\section*{Transient of the altered layer in a binary target}

\subsection*{Statement}

A target of components $A$ and $B$ with bulk atomic fractions $c_A>0$ and $c_B=1-c_A>0$ is sputtered by ions. The fluence $\Phi$ is the number of incident ions per unit surface area. The altered layer is the layer below the surface whose composition the bombardment changes; its atomic fraction of $A$ is $x(\Phi)$, and that of $B$ is $1-x(\Phi)$. Under premises 1 to 5 below,
\begin{equation}
x(\Phi)=x_\infty+(x_0-x_\infty)\,e^{-\Phi/\Phi_0},
\label{eq:main}
\end{equation}
where $x_0=x(0)$ and
\begin{equation}
\Phi_0=\frac{NL}{D},\qquad
x_\infty=\frac{c_A y_B}{D},\qquad
D=y_A c_B+y_B c_A .
\label{eq:constants}
\end{equation}
Here $L$ is the thickness of the layer, $N$ the number of atoms per unit volume, and $y_A$, $y_B$ are the yields per unit surface fraction. Each bulk fraction in $D$ multiplies the yield of the other component.

For a fresh target, $x_0=c_A$, the total number of atoms sputtered per ion is
\begin{equation}
Y(\Phi)=Y_\infty+(Y_0-Y_\infty)\,e^{-\Phi/\Phi_0},
\label{eq:yield}
\end{equation}
with
\begin{equation}
Y_0=y_Ac_A+y_Bc_B,\qquad Y_\infty=\frac{y_Ay_B}{D},\qquad
Y_0-Y_\infty=\frac{c_Ac_B(y_A-y_B)^2}{D},
\label{eq:yieldconstants}
\end{equation}
and the surface has receded by the depth
\begin{equation}
z(\Phi)=\frac{1}{N}\left[Y_\infty\Phi+(Y_0-Y_\infty)\Phi_0\left(1-e^{-\Phi/\Phi_0}\right)\right].
\label{eq:depth}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The layer is uniformly mixed at every fluence. Its composition is therefore also that of the surface, and it ends at a sharp lower boundary, below which the bulk composition is unchanged.
\item The thickness $L$ is constant. The atomic density $N$ is constant and has the same value in the layer and in the bulk, whatever the composition.
\item An ion removes on average $y_Ax$ atoms of $A$ and $y_B(1-x)$ atoms of $B$. The coefficients $y_A>0$ and $y_B>0$ depend neither on composition nor on fluence.
\item Implanted ions are not retained, and sputtered atoms do not return. Atoms enter the layer from below solely because its lower boundary advances into the bulk.
\item The numbers of atoms per unit area are treated as continuous functions of $\Phi$.
\end{enumerate}

\subsection*{Proof of the composition law}

\paragraph{Atom balance.} By premise 3 the total yield at composition $x$ is
\begin{equation}
Y=y_Ax+y_B(1-x).
\label{eq:total}
\end{equation}
During an increment $d\Phi$ the layer loses $Y\,d\Phi$ atoms per unit area through the surface. By premise 2 it holds the fixed number $NL$ of atoms per unit area, so the advancing lower boundary must take in the same number $Y\,d\Phi$. These atoms have the bulk composition, and $c_AY\,d\Phi$ of them are $A$.

The layer contains $NLx$ atoms of $A$ per unit area. It gains $c_AY\,d\Phi$ and loses $y_Ax\,d\Phi$, which gives
\begin{equation}
NL\,\frac{dx}{d\Phi}=c_A\left[y_Ax+y_B(1-x)\right]-y_Ax .
\label{eq:balance}
\end{equation}

\paragraph{Reduction to a linear equation.} Collecting the terms in $x$ and using $1-c_A=c_B$,
\begin{equation}
NL\,\frac{dx}{d\Phi}=c_Ay_B-\left[y_A(1-c_A)+y_Bc_A\right]x=c_Ay_B-Dx .
\label{eq:linear}
\end{equation}
All yields and bulk fractions are positive, hence $D>0$. Division by $NL$ and the definitions in \eqref{eq:constants} give
\begin{equation}
\frac{dx}{d\Phi}=-\frac{x-x_\infty}{\Phi_0}.
\label{eq:relax}
\end{equation}

\paragraph{Integration.} Equation \eqref{eq:relax} implies
\begin{equation}
\frac{d}{d\Phi}\left[(x-x_\infty)e^{\Phi/\Phi_0}\right]
=\left[\frac{dx}{d\Phi}+\frac{x-x_\infty}{\Phi_0}\right]e^{\Phi/\Phi_0}=0 .
\end{equation}
The bracket on the left keeps its initial value $x_0-x_\infty$, which proves \eqref{eq:main}. Since $\Phi_0>0$, the composition tends to $x_\infty$ as $\Phi\to\infty$.

\paragraph{Steady state and direction of the change.} From \eqref{eq:constants}, $1-x_\infty=c_By_A/D$. The ratio of the sputtered components in the steady state is therefore
\begin{equation}
\frac{y_Ax_\infty}{y_B(1-x_\infty)}=\frac{c_A}{c_B},
\end{equation}
so the sputtered material then has the bulk composition. The change of the layer from its bulk value is
\begin{equation}
x_\infty-c_A=\frac{c_A\left(y_B-y_Ac_B-y_Bc_A\right)}{D}
=\frac{c_Ac_B(y_B-y_A)}{D}.
\label{eq:shift}
\end{equation}
The layer of a fresh target is thus enriched in the component with the smaller yield per unit surface fraction.

\paragraph{Fluence for a chosen remainder.} Let $q$, with $0<q<1$, be the fraction of the initial departure $x_0-x_\infty\neq0$ that remains. Setting $e^{-\Phi/\Phi_0}=q$ gives
\begin{equation}
\Phi_q=\Phi_0\ln\frac{1}{q}.
\label{eq:remainder}
\end{equation}

\subsection*{Proof of the yield and depth laws}

Equation \eqref{eq:total} is linear in $x$, so inserting \eqref{eq:main} with $x_0=c_A$ yields \eqref{eq:yield}. The initial value is $Y_0=y_Ac_A+y_Bc_B$, and the final value is
\begin{equation}
Y_\infty=\frac{y_A\,c_Ay_B+y_B\,c_By_A}{D}=\frac{y_Ay_B}{D}.
\end{equation}
Their difference follows from \eqref{eq:total} and \eqref{eq:shift}:
\begin{equation}
Y_0-Y_\infty=(y_A-y_B)(c_A-x_\infty)=\frac{c_Ac_B(y_A-y_B)^2}{D}.
\end{equation}
For unequal yields the total yield therefore falls during the transient, whichever component has the larger one.

The lower boundary takes in $Y\,d\Phi$ bulk atoms per unit area and advances by $dz=Y\,d\Phi/N$. Because $L$ is constant, the surface recedes by the same distance. Integration of \eqref{eq:yield} from zero to $\Phi$ gives \eqref{eq:depth}.

\paragraph{Relaxation against depth.} Dividing \eqref{eq:relax} by $dz/d\Phi=Y/N$ gives
\begin{equation}
\frac{dx}{dz}=-\frac{x-x_\infty}{\ell},\qquad \ell=\frac{LY}{D}.
\label{eq:length}
\end{equation}
If $y_A\neq y_B$, the local decay length $\ell$ falls from $LY_0/D$ to $LY_\infty/D$. The relaxation of a fresh target is then exponential in fluence but not in eroded depth. If $c_A=c_B=1/2$, then $D=Y_0$, and the initial decay length equals $L$.

\subsection*{Numerical illustration}

Consider a model target with the composition of GaAs under 5 keV Xe$^+$ ions. Let $A$ be Ga and $B$ be As, so that $c_A=c_B=1/2$, and let the target be fresh. The following parameters are assumed for this ion and energy: $y_A=$ 4 and $y_B=$ 6 atoms per ion, and a layer thickness $L=$ 5 nm. The atomic density is also assumed, $N=$ 4.4 × 10²² cm$^{-3}$. The results below belong to this model.

The denominator is $D=$ 5 atoms per ion, and \eqref{eq:constants} gives the fluence constant
\begin{equation}
\Phi_0=\frac{NL}{D}=\text{4.40 \times 10^{15} cm}^{-2}.
\end{equation}
At a given ion flux of 5 × 10¹³ cm$^{-2}$\,s$^{-1}$ this corresponds to a time constant of 88 s. The Ga fraction of the layer rises from 1/2 to $x_\infty=$ 0.600.

The steady-state result that the sputtered material regains the bulk composition is illustrated by plotting its Ga fraction $y_Ax/Y$ and that of the layer, $x$, against fluence, for $c_A=$ 0.5, $y_A=$ 4 and $y_B=$ 6 atoms per ion, $L=$ 5 nm and $N=$ 4.4 × 10²² cm$^{-3}$. The sputtered fraction starts at 0.400 and rises to the bulk value, while the layer starts at the bulk value and becomes enriched in Ga.

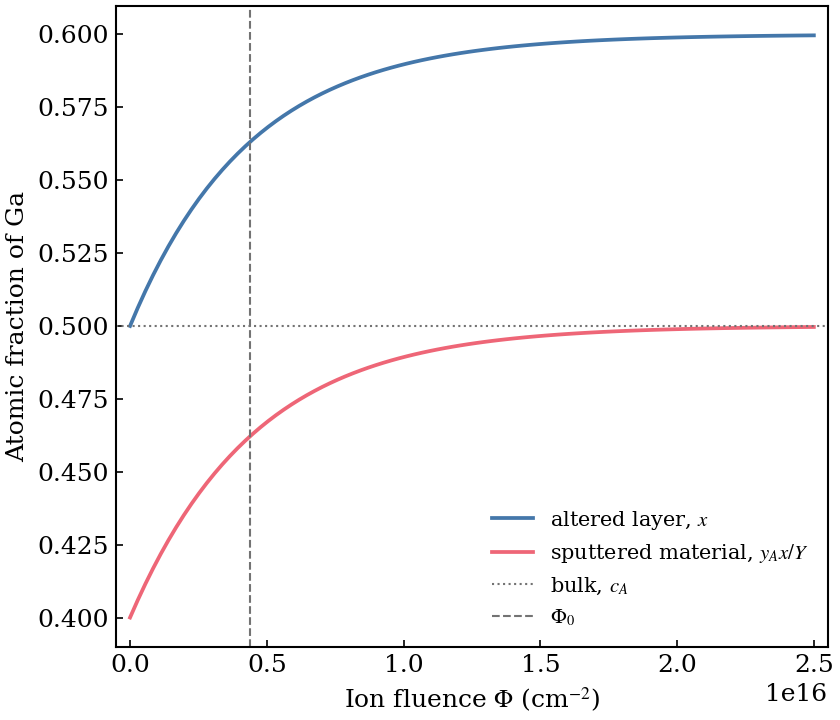

For a remaining fraction $q=$ 0.01 of the initial departure, \eqref{eq:remainder} requires a fluence of 2.03 × 10¹⁶ cm$^{-2}$, reached after 405 s. The total yield has then fallen from 5 to 4.80 atoms per ion, and \eqref{eq:depth} gives an eroded depth of 22.3 nm. Over the complete transient the local decay length in \eqref{eq:length} falls from 5 nm to 4.80 nm.